# Extended Koopmans theorem: inferring a valence model of LiH

**Moments.** Let $\Psi$ be a normalised singlet ground state, $H\Psi=E_0\Psi$, and let $a_q$ remove a spin-up electron from orthonormal orbital $q$. Cation eigenstates $|k\rangle$ with $S_z=-1/2$ have energies $E_0+I_k$, in ascending order, and amplitudes $f_{kq}=\langle k|a_q|\Psi\rangle$. Below the chemical potential $\mu$, which separates removal from addition poles, the spectral function is $A_{qp}(\omega)=\sum_k f_{kp}^*f_{kq}\,\delta(\omega+I_k)$. Completeness gives

$$\gamma_{pq}=\langle a_p^\dagger a_q\rangle=\int_{-\infty}^{\mu}A_{qp}\,d\omega,\qquad V_{pq}=\langle a_p^\dagger[a_q,H]\rangle=\int_{-\infty}^{\mu}\omega A_{qp}\,d\omega .$$

The eigenvalues of $\gamma$ are the natural occupations.

**Ritz problem.** For $\Phi=\sum_q c_qa_q\Psi$, $\langle\Phi|\Phi\rangle=c^\dagger\gamma c$ and $\langle\Phi|H-E_0|\Phi\rangle=-c^\dagger Vc$. Their quotient is stationary when

$$Vc=e\,\gamma c \tag{1}$$

on the range of $\gamma$. By the variational principle, the lowest $-e$ is an upper bound to $I_1$.

If a Hartree–Fock determinant replaces $\Psi$ in the expectation values, then on its occupied canonical orbitals $\gamma=\mathbb 1$ and, by Wick's theorem, $V$ is the diagonal Fock matrix. The $e$ are orbital energies: Koopmans' theorem. The bound, which used $H\Psi=E_0\Psi$, does not follow here.

**Two electrons.** Write $\Psi=\sum_{pq}C_{pq}a^\dagger_{p\uparrow}a^\dagger_{q\downarrow}|0\rangle$ with $C$ real and symmetric. The cation is governed by the one-electron matrix $h$, so

$$\gamma=C^2,\qquad V=-CMC,\qquad M=h-E_0\mathbb 1. \tag{2}$$

If no occupation vanishes, $C$ is invertible and (1) becomes $M(Cc)=-e\,Cc$. Every $-e$ is then an exact $I_k$ within the orbital basis.

**Problem.** Model the LiH valence pair, with frozen core and fixed nuclei, by orbitals 1 (H) and 2 (Li). Assume $h_{pp}=\varepsilon_p$, $h_{12}=-t$, on-site repulsions $U_p>0$ and no other interaction. These rounded data are made for the exercise:

$$\gamma_{11}=0.7768,\quad \gamma_{12}=0.4023,\qquad V=-\begin{pmatrix}6.599&3.186\\ 3.186&1.758\end{pmatrix}\text{eV},$$

with $\gamma_{22}=1-\gamma_{11}$. The five data have independent standard errors, 0.0001 for $\gamma$ and 0.001 eV for $V$. Find the parameters, the ionisation energies and their errors.

**Inversion.** Up to overall sign, the Cayley–Hamilton theorem gives

$$C=\frac{\gamma+s\mathbb 1}{\sqrt{1+2s}},\qquad s=\det C=\pm\sqrt{\det\gamma},$$

and (2) gives $M=-C^{-1}VC^{-1}$. The Schrödinger equation reads $(hC+Ch)_{pq}+\delta_{pq}U_pC_{pp}=E_0C_{pq}$. Its off-diagonal element fixes $E_0$, its diagonal elements the $U_p$:

$$\begin{aligned}t&=-M_{12},& E_0&=\frac{t\operatorname{tr}C}{C_{12}}-\operatorname{tr}M,\\ \varepsilon_p&=M_{pp}+E_0,& U_p&=\frac{2tC_{12}}{C_{pp}}-2M_{pp}-E_0.\end{aligned} \tag{3}$$

The positive root $s$ gives $U_1=-7.2$ eV and is rejected. Hence $s=-0.107$, and diagonalising the inferred $H$ confirms that $\Psi$ is its two-electron ground state.

**Errors, to first order.** Vary (1) and multiply by $c^T$, with $c^T\gamma c=1$. The terms in $\delta c$ cancel:

$$\delta I_k=-c_k^T(\delta V+I_k\,\delta\gamma)\,c_k .$$

The amplification $|c_k|^2$ is at most $1/n_{\min}$, the inverse of the smallest occupation. Varying (2) gives

$$C\,\delta C+\delta C\,C=\delta\gamma,\qquad \delta M=-C^{-1}\delta V\,C^{-1}-C^{-1}\delta C\,M-M\,\delta C\,C^{-1}.$$

Inserted into the differential of (3), with $\delta\gamma_{22}=-\delta\gamma_{11}$, these make each result linear in the data errors, $\delta y=\sum_jJ_j\,\delta x_j$. Independence gives $\sigma_y^2=\sum_jJ_j^2\sigma_j^2$. For the model:

| Quantity | Value (eV) | Standard error (eV) |
|---|---|---|
| $\varepsilon_1$ | -11.50 | 0.02 |
| $\varepsilon_2$ | -4.48 | 0.10 |
| $t$ | 2.01 | 0.06 |
| $U_1$ | 5.51 | 0.06 |
| $U_2$ | 3.04 | 0.19 |
| $I_1$ | 7.873 | 0.007 |
| $I_2$ | 15.97 | 0.16 |

The single trial state $a_1\Psi$ gives $-V_{11}/\gamma_{11}=8.50$ eV, above $I_1$ as the bound requires. The amplifications are $|c_1|^2=5.2$ and $|c_2|^2=82$, against $1/n_{\min}=86$. The weakly occupied natural orbital thus makes $I_2$ over ten times more uncertain than $I_1$.

The Ritz quotient $-c^TVc/c^T\gamma c$ is plotted for $c\propto(\cos\theta,\sin\theta)$, with $\gamma$ and $V$ fixed at the given data; $\theta=0$ is the trial state $a_1\Psi$. Its shallow minimum is $I_1=7.873$ eV and its maximum is $I_2=15.97$ eV. The maximum is a narrow peak close to the direction of the weakly occupied natural orbital, where the denominator is small and errors in the data are amplified most.

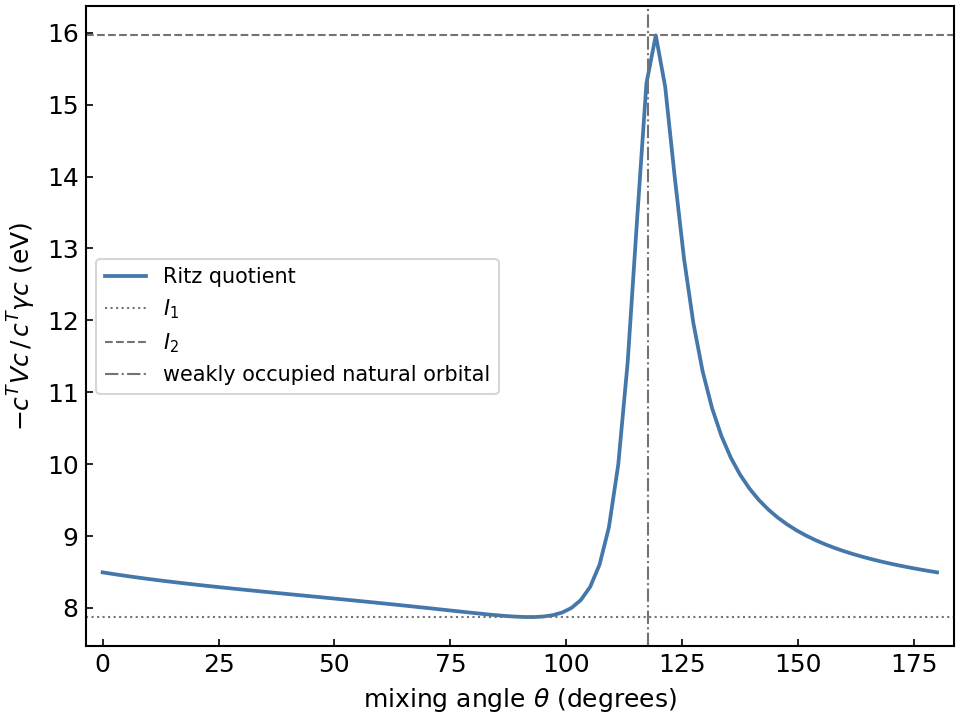

